## How do the zero modes under a vortex lattice respond when I change the field, the g-factor or the spin?

**Question.** An electron layer lies in the field of a niobium film holding a square lattice of vortices. Each vortex carries $h/2e$, so a cell of two vortices contains one electron flux quantum $h/e$. I assume a perpendicular field of mean $B_0$ = 0.1 T,

$$B(x,y)=B_0\left[1+\beta\left(\cos\frac{2\pi x}{a}+\cos\frac{2\pi y}{a}\right)\right],$$

with an assumed contrast $\beta$ = 0.3. The model electrons have the free-electron mass, $g=2$ and no mutual interaction. The Pauli Hamiltonian then has a level at exactly zero energy. What happens to it if I change one thing at a time?

1. The contrast rises to 0.45 at the same mean field.
2. The mean field rises to 0.11 T through a denser lattice, at the same contrast.
3. The g-factor becomes 2.1.
4. The electrons lose their spin.
5. The lattice is replaced by a finite group of 6 vortices with no field outside, and then a 7th and an 8th vortex are added.

---

**Answer.** Changes 1 and 2 leave the level at zero; change 2 makes it hold more states. Change 3 lowers the bottom of the spectrum, and change 4 raises it. In change 5 the 7th vortex adds a zero mode and the 8th adds none.

### The result behind the predictions

The electron charge is $-e$ with $e>0$, $\boldsymbol\pi=\mathbf p+e\mathbf A$, and "up" means $\sigma_z=+1$. Since $[\pi_x,\pi_y]=-i\hbar eB$, the Hamiltonian $H=(\boldsymbol\sigma\cdot\boldsymbol\pi)^2/2m$ splits into

$$H_\downarrow=\frac{D^\dagger D}{2m}=\frac{\pi^2-\hbar eB}{2m},\qquad H_\uparrow=\frac{DD^\dagger}{2m}=\frac{\pi^2+\hbar eB}{2m},\qquad D=\pi_x-i\pi_y .$$

Both are non-negative. Choose $W$ with $\nabla^2W=eB/\hbar$ and $\mathbf A=(\hbar/e)(-\partial_yW,\partial_xW)$. Then

$$D=-i\hbar\,e^{-W}(\partial_x-i\partial_y)\,e^{W},$$

so the spin-down zero modes are $\psi=f(\bar z)\,e^{-W}$ with $\bar z=x-iy$ and $f$ analytic in $\bar z$.

The condition $H_\downarrow\ge0$ also gives an operator inequality for spinless electrons:

$$\frac{\pi^2}{2m}\ \ge\ \frac{\hbar eB(x,y)}{2m}.$$

Adding $\hbar eB/2m$ to both sides gives $H_\uparrow\ge\hbar eB/m$. For $\beta<1/2$ the field is positive everywhere, with minimum $B_0(1-2\beta)$, so there is no spin-up zero mode. The operators $D^\dagger D$ and $DD^\dagger$ share their nonzero spectrum. Hence the zero level is separated from all higher states by at least

$$\Delta_{\min}=\hbar\omega_c(1-2\beta),\qquad \omega_c=\frac{eB_0}{m}.$$

### Prediction by reasoning

**Contrast.** The extra field has zero mean, so it adds a bounded periodic function to $W$. Multiplying a zero mode by the corresponding bounded positive factor gives a zero mode of the new field, and the step can be reversed. Neither the energy nor the number of modes changes. The guaranteed gap shrinks because the field minimum drops.

**Mean field.** The energy stays zero for any $B$. The number of modes follows the flux, so it rises in proportion to $B_0$.

**Larger g.** The added Zeeman term is negative for spin down. It pulls the bottom of the spectrum below zero.

**No spin.** The term $-\hbar eB/2m$ that cancelled the orbital energy is gone. The bottom rises above zero.

**Finite group.** Each vortex brings half an electron flux quantum, while modes come in whole numbers. Single added vortices therefore cannot all have the same effect.

### Calculation

**Scales.** From $B_0a^2=h/2e$, the vortex spacing is $a$ = 144 nm. The energy scale is $\hbar\omega_c$ = 11.6 µeV. A suitable $W$ is

$$W=\frac{\pi x^2}{2a^2}-\frac{\beta}{4\pi}\left(\cos\frac{2\pi x}{a}+\cos\frac{2\pi y}{a}\right).$$

**Changes 1 and 2: counting.** Let the layer be unbounded in $x$ and periodic in $y$ with length $L_y$, a whole multiple of $a$. Then $f$ is a series of terms $e^{\kappa\bar z}$ with $\kappa=2\pi n/L_y$ and integer $n$. Each term gives a mode with a Gaussian envelope centred at $x=\kappa a^2/\pi$. Neighbouring centres are $2a^2/L_y$ apart, so there is one mode per area $2a^2$:

$$n_0=\frac{1}{2a^2}=\frac{eB_0}{h}.$$

This is 2.42 × 10⁹ cm⁻², independent of $\beta$. Change 1 therefore alters it by zero, while $\Delta_{\min}$ falls from 4.63 to 1.16 µeV. That is a statement about the bound; the inequality does not fix the gap itself.

Change 2 raises $n_0$ to 2.66 × 10⁹ cm⁻², an increase of 10 %. The bound $\Delta_{\min}$ rises by the same factor, to 5.09 µeV.

**Change 3: larger g.** The spin-down Hamiltonian becomes

$$H_\downarrow(g)=H_\downarrow-\frac{g-2}{4}\,\hbar\omega_c\,\frac{B}{B_0}.$$

Because $H_\downarrow\ge0$, the lowest energy $E_0$ cannot lie below the minimum of the second term. Any zero mode, used as a trial state, bounds $E_0$ from above. With the mode $\kappa=0$,

$$-\frac{g-2}{4}\hbar\omega_c(1+2\beta)\ \le\ E_0\ \le\ -\frac{g-2}{4}\hbar\omega_c\,b,\qquad b=\frac{\langle B\rangle}{B_0}.$$

Its density is proportional to $e^{-2W}$. With $\lambda=\beta/2\pi$, $u=x/a$ and modified Bessel functions $I_n$,

$$b=1+\beta\left[\frac{\int_{-\infty}^{\infty}\cos(2\pi u)\,e^{-\pi u^2+\lambda\cos2\pi u}\,du}{\int_{-\infty}^{\infty}e^{-\pi u^2+\lambda\cos2\pi u}\,du}+\frac{I_1(\lambda)}{I_0(\lambda)}\right].$$

This gives $b$ = 1.027. The bottom of the spectrum falls by at least 0.297 µeV and at most 0.463 µeV. The spin-up states stay above zero, since their added term is positive.

**Change 4: no spin.** Now $\pi^2/2m=H_\downarrow+\hbar eB/2m$. The operator inequality gives the lower bound, and the same trial mode gives the upper one:

$$\frac{\hbar\omega_c}{2}(1-2\beta)\ \le\ E_0\ \le\ \frac{\hbar\omega_c}{2}\,b .$$

The bottom rises from zero to a value between 2.32 and 5.95 µeV.

The upper and lower bounds on $E_0$ are plotted together against $g$, with the mean field held at 0.1 T and the contrast at 0.3; the spinless case corresponds to $g=0$. The two bounds meet at zero energy for $g=2$. Both are positive for smaller $g$ and negative for larger $g$, and they separate as $g$ moves away from 2 in either direction.

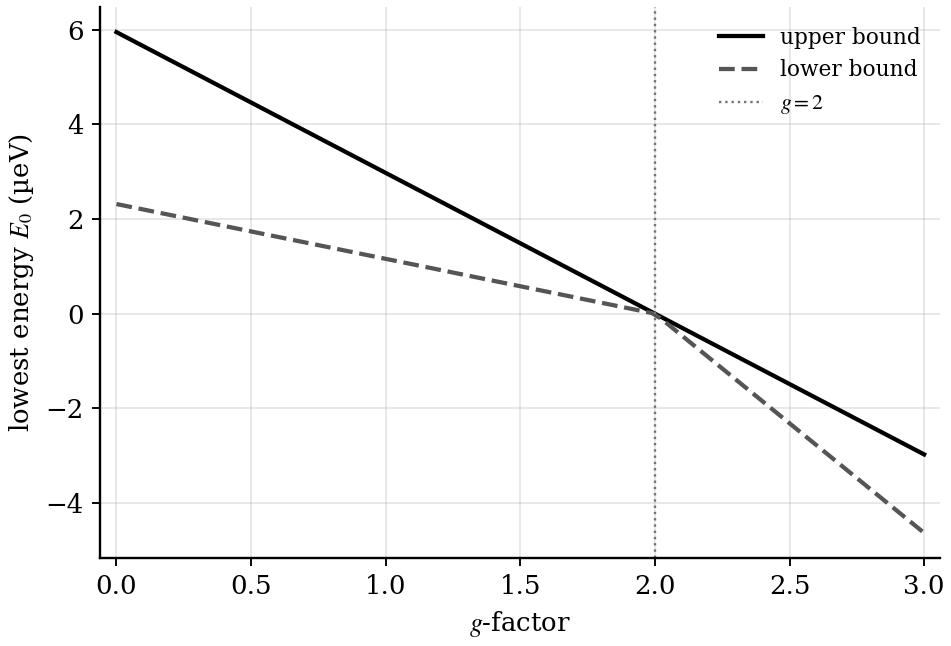

**Change 5: finite group.** For $N$ vortices with no field outside, $W$ can be chosen to approach $(N/2)\ln(r/a)$ at large $r$. Square integrability then forces $f$ to be a polynomial. For $f=\bar z^{\,k}$ the norm has the tail

$$\int^\infty r^{2k-N}\,r\,dr,$$

which converges if and only if $k<N/2-1$. The number of zero modes is thus the largest integer strictly below $N/2$, the flux in units of $h/e$. Spin-up candidates $f(z)e^{+W}$, with $z=x+iy$, are not normalisable: the mean of $|f|^2$ over a circle does not fall with $r$, and $e^{2W}$ grows.

| Vortices | Flux in $h/e$ | Zero modes |
|---|---|---|
| 6 | 3 | 2 |
| 7 | 7/2 | 3 |
| 8 | 4 | 3 |

With 6 vortices the candidate $k=2$ fails because its norm diverges logarithmically. The 7th vortex makes that norm converge and adds one mode. With the 8th, the next candidate, $k=3$, again diverges logarithmically, so the number stays the same.